Loss of Fermi-arc length by hybridisation in a thin film

Summary

A Weyl conductor film with two nodes at k_z = ±k₀ has surface modes between the nodes. In a film of finite thickness d the modes of the two faces couple. The range of k_z in which they still decay into the film has the length

K = 2 √(k₀² − ħv/(b d)),

and it vanishes for d ≤ d_c = ħv/(b k₀²). Here v > 0 is the velocity along the film normal at the nodes, and b > 0 sets the inverted mass Δ(k_z) = b(k₀² − k_z²). A film of two cells, with four orbitals, gives this K in closed form. The page solves that film first, then a film of N cells, then the continuous slab.

Conventions

• x is the film normal. k_y and k_z are the conserved in-plane wave numbers. Energies are measured from the nodes.
• An arc mode is a state whose profile across the film is evanescent, that is, built from real exponentials. A standing wave is not an arc mode.
• K is the length of the arc-mode range projected on the k_z axis. It is not the length measured along the curved Fermi contour.
• The film consists of N cells of height a, and d = N a.

The four-orbital film

Each cell j holds two orbitals, A_j and B_j. Their couplings are

• t > 0 between A_j and B_j in the same cell,
• s = t + Δ(k_z) between B_j and A_{j+1} in neighbouring cells,
• an on-site energy +ħu k_y on every A and −ħu k_y on every B, with u > 0 the in-plane velocity.

The model is used in the window s > 0, which means k_z² < k₀² + t/b.

With a phase θ per cell, the bulk energies follow from

E² = (ħu k_y)² + t² + s² + 2ts cos θ
= (ħu k_y)² + (s − t)² + 4ts cos²(θ/2).

All three terms of the second line vanish at k_y = 0, s = t and θ = π, so the nodes sit at k_z = ±k₀. Put θ = π + pa and expand at the node. To lowest order in p the last term is (t a p)². The normal velocity is therefore given by ħv = t a.

For N = 1 the coupling s is absent and nothing in the film depends on k_z. The smallest film that contains both couplings has N = 2. At k_y = 0 its amplitudes obey

E A₁ = t B₁
E B₁ = t A₁ + s A₂
E A₂ = s B₁ + t B₂
E B₂ = t A₂

Reflection exchanges A₁ with B₂ and B₁ with A₂. Take states with B₂ = P A₁ and A₂ = P B₁, where P = ±1. The four equations reduce to two, and eliminating B₁ gives

E² − P s E − t² = 0.

The four levels are ±ε and ±E₊, with

ε = [√(s² + 4t²) − s]/2,
E₊ = [√(s² + 4t²) + s]/2.

The lower pair is the hybridised pair of surface modes. Since ε > 0 for every finite s, the film has no state at E = 0.

Which levels are evanescent?

Insert each level into the bulk relation at k_y = 0.

Upper pair: E₊² = t² + sE₊ gives cos θ = (E₊ − s)/(2t) = t/(2E₊). Because E₊ > t, this lies between 0 and 1/2. The phase θ is real, and the upper pair consists of standing waves.

Lower pair: ε² = t² − sε gives cos θ = −(ε + s)/(2t) = −t/(2ε). Write θ = π + iλ, so that

cosh λ = t/(2ε).

A real λ > 0 exists if and only if ε < t/2. The quadratic equation can be read as s = t²/ε − ε, which falls as ε grows. At ε = t/2 it gives s = 3t/2. Hence

evanescent ⇔ ε < t/2 ⇔ s > 3t/2 ⇔ Δ(k_z) > t/2.

With ħv = t a and d = 2a, the last condition reads Δ(k_z) > ħv/d. Solving b(k₀² − k_z²) > ħv/d for k_z gives |k_z| < K/2 with the K of the summary. No expansion in the thickness was made.

The threshold can also be seen in the amplitudes. From the first equation and reflection, |A₂/A₁| = ε/t. At threshold this ratio is 1/2, so the magnitudes on A fall as 2 : 1 and extrapolate along a straight line to 0 in the missing third cell. A smaller ratio means a hyperbolic sine, a larger one a sine.

What k_y does

Let Γ be +1 on A orbitals and −1 on B orbitals. The couplings t and s connect A with B alone, so their matrix H₀ anticommutes with Γ. Squaring H = ħu k_y Γ + H₀ removes the cross terms and gives

E² = (ħu k_y)² + ε²

for the lower pair. The profile within each sublattice does not depend on k_y, so neither does the arc condition. The weights of the sublattices do: by the Hellmann–Feynman theorem ⟨Γ⟩ = ∂E/∂(ħu k_y) = ħu k_y/E. A state with E > 0 and k_y > 0 therefore has more weight on A, whose evanescent profile is largest in the first cell. The state with −k_y has more weight on B, largest in the last cell. At k_y = 0 the two sublattices have equal weight.

Where the Fermi energy enters

Take a Fermi energy E_F > 0. The lower pair crosses it at ħu k_y = ±√(E_F² − ε²), provided ε ≤ E_F. Three cases follow from the equivalence ε < ħv/d ⇔ evanescent.

1. E_F = ħv/d. The contour of the lower pair ends at |k_z| = K/2.
2. E_F > ħv/d. All arc modes in the range K cross E_F, and the contour continues into standing-wave states.
3. E_F < ħv/d. Some arc modes lie above E_F at k_y = 0 and never cross it. The contour is shorter than K in projection.

For N = 2 the third case has a closed form. Setting ε = E_F in s = t²/ε − ε gives the projected length

K_F = 2 √(k₀² − (t²/E_F − E_F − t)/b),

as long as the radicand is positive. At E_F = t/2 this returns K.

Numbers for the two-cell film

The film is a model conductor with one node pair. Its parameters are assumed: t = 0.2 eV, a = 1 nm, k₀ = 0.5 nm⁻¹ and b = 0.6 eV nm². All values below belong to this model.

• Normal velocity: v = t a/ħ = 3.04 × 10⁵ m/s.
• Thickness: d = 2a = 2 nm.
• Critical thickness: d_c = 1.33 nm.
• Threshold mass and energy: ħv/d = 100 meV.
• Mass midway between the nodes: b k₀² = 150 meV, above the threshold.
• Coupling of the two faces at k_z = 0: ε = 90.8 meV.
• Amplitude ratio at k_z = 0: |A₂/A₁| = 0.454, below 1/2.
• Arc range: K = 0.577 nm⁻¹, against a node separation 2k₀ = 1 nm⁻¹.

At E_F = ħv/d and k_z = 0, the state with k_y > 0 has the fraction 0.710 of its weight on A. With E_F set to 95 meV, the contour shrinks to K_F = 0.400 nm⁻¹. Below E_F = 90.8 meV it is gone, although the evanescent modes still exist at higher energy.

To see the arcs vanish in the same four orbitals, reduce the mass coefficient to a second assumed value, b = 0.3 eV nm². The mass midway between the nodes is then 75 meV, below the threshold, and ε at k_z = 0 is 105 meV, above it. No k_z gives an evanescent pair. In agreement with this, d_c = 2.67 nm now exceeds the film thickness.

The plot below shows ε of the two-cell film between the nodes at k_y = 0, for both values of b, with t = 0.2 eV, a = 1 nm and k₀ = 0.5 nm⁻¹ held fixed. For b = 0.6 eV nm² the curve lies below the threshold ħv/d for |k_z| < K/2 = 0.289 nm⁻¹, which is the arc range. For b = 0.3 eV nm² it stays above the threshold at every k_z.

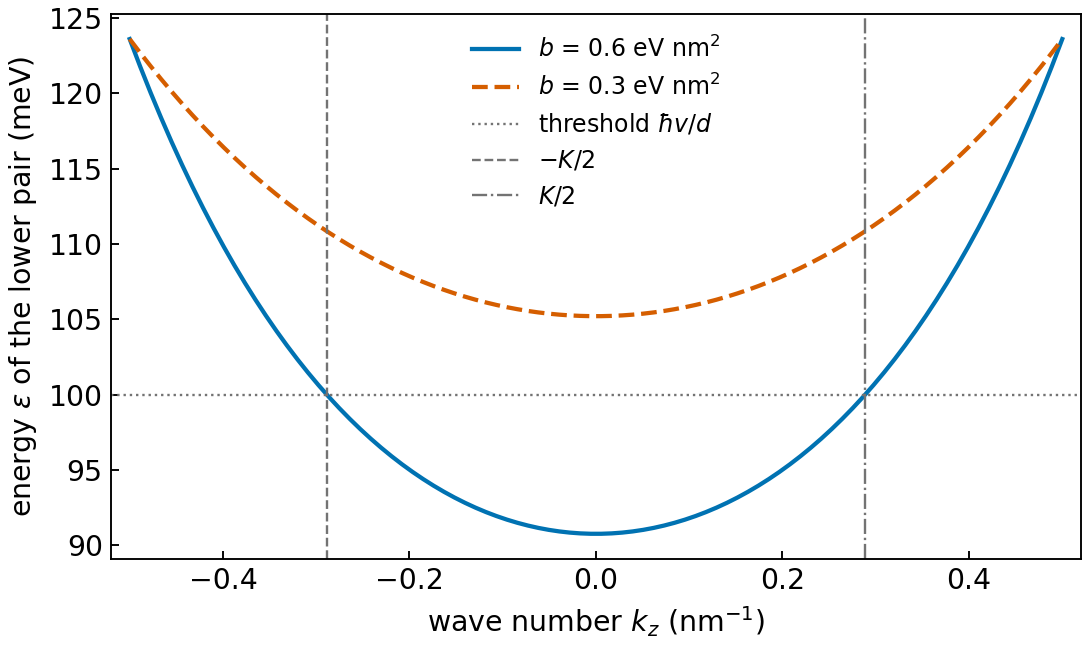

N cells: the same threshold

For general N ≥ 2 the ends impose B₀ = 0 and A_{N+1} = 0. Try

A_j = (−1)^j sinh[(N + 1 − j)λ],
B_j = (−1)^j sinh(jλ).

The identity

sinh(Nλ) sinh(jλ) − sinh[(N+1)λ] sinh[(j−1)λ] = sinh λ sinh[(N+1−j)λ]

shows that both sets of equations hold with E = +ε if

s/t = sinh[(N+1)λ]/sinh(Nλ),
ε = t sinh λ/sinh(Nλ).

Reversing the sign of all B_j gives E = −ε.

Write the ratio as R(λ) = cosh λ + sinh λ coth(Nλ). Its derivative is

R′ = sinh λ + cosh λ coth(Nλ) − N sinh λ/sinh²(Nλ).

Since sinh(Nλ) ≥ N sinh λ, the last term is at most 1/sinh(Nλ) in magnitude, which is less than coth(Nλ). So R′ > 0 for λ > 0. R starts from its limit (N+1)/N at λ → 0 and grows without bound. A solution with λ > 0 thus exists if and only if

s > t(1 + 1/N), or Δ(k_z) > t/N = ħv/d.

The two-cell film is the first member of a family that shares one formula for K. For the two assumed values of b it gives:

N | d (nm) | K (nm⁻¹), b = 0.6 eV nm² | K (nm⁻¹), b = 0.3 eV nm²
2 | 2 | 0.577 | none
3 | 3 | 0.745 | 0.333
5 | 5 | 0.856 | 0.683
10 | 10 | 0.931 | 0.856

The general statement: a continuous slab

Now let x run from 0 to d. The two-component state (f, g) obeys

E f = ħu k_y f + (μ − ħv ∂ₓ) g
E g = (μ + ħv ∂ₓ) f − ħu k_y g

with μ = Δ(k_z) inside and μ = −W outside, and W → ∞. Inside the walls the state decays at the rate W/(ħv) to leading order. For x > d the second equation then makes f of order g/W, so f(d) = 0. For x < 0 the first equation makes g of order f/W, so g(0) = 0. These are the continuous forms of A_{N+1} = 0 and B₀ = 0.

At k_y = 0 the evanescent solution with E = +ε is

g = sinh(κx),
f = −sinh[κ(d − x)].

Put it into the first equation. At x = d the left side vanishes, which requires

tanh(κd) = ħvκ/Δ.

With this condition the equation holds at every x, and it fixes ε = ħvκ/sinh(κd). The second equation follows by the reflection x → d − x. In terms of y = κd,

Δ = (ħv/d) y coth y,
ε = (ħv/d) y/sinh y.

The derivative of y coth y is (sinh 2y − 2y)/(2 sinh² y), which is positive for y > 0, and y coth y tends to 1 for y → 0. A decaying solution exists if and only if Δ > ħv/d. This is the condition found for four orbitals, and K and d_c follow as before. Since y/sinh y < 1, arc modes again have ε < ħv/d. The terms ±ħu k_y add in squares as in the cell model.

What agrees and what differs

Fix d and ħv and divide the slab into N cells, so that t = Nħv/d. Set λ = y/N. For N → ∞,

N(s/t − 1) → y coth y and Nε/t → y sinh⁻¹ y·N(1/N),

where sinh⁻¹ y here means 1/sinh y. Multiplying the second limit by ħv/d gives ε → (ħv/d) y/sinh y. Both slab relations are recovered.

The threshold does not change along this sequence, but the coupling ε inside the arc range does. At k_z = 0, with the first value of b and d = 2 nm:

Cells in the same d | ε (meV) | K (nm⁻¹)
2 | 90.8 | 0.577
4 | 84.6 | 0.577
16 | 79.0 | 0.577
64 | 77.5 | 0.577
continuous slab | 76.9 | 0.577

Use the four-orbital film for the existence and extent of the arc modes. Take the energy splitting from the description, cells or continuum, that defines the problem.

Consequence for a wire along y

Let the film be wide along z and carry current along y at zero temperature, between reflectionless contacts. For E_F ≥ ħv/d each k_z in the arc range has one forward-moving arc mode. The number of such modes per width is K/(2π), and the Landauer formula gives their conductance per width

G/w = (e²/h) K/(2π).

For the first two-cell film this is 3560 S/m. With K replaced by its thick-film limit 2k₀ it would be 6170 S/m. The ratio of the two is K/(2k₀) = √(1 − d_c/d) = 0.577. Standing-wave modes that cross E_F add their own conductance and are not counted here.

Exercises with solutions

1. At what thickness does the arc range reach 9/10 of the node separation?
From √(1 − d_c/d) = 9/10 one finds d = 100 d_c/19. For the first value of b this is 7.02 nm.

2. Give the walls a mass of the same sign as Δ > 0. Do arc modes remain?
The boundary conditions become f(0) = 0 and g(d) = 0. With f = sinh(κx) the second slab equation at x = d requires Δ sinh(κd) + ħvκ cosh(κd) = 0. Both terms are positive, so there is no arc mode at any thickness.

3. Find ε of the N-cell film at the edge of the arc range.
For λ → 0, ε = t sinh λ/sinh(Nλ) → t/N = ħv/d. The bulk relation gives the same value, because at θ = π and k_y = 0 the band edge is s − t = t/N.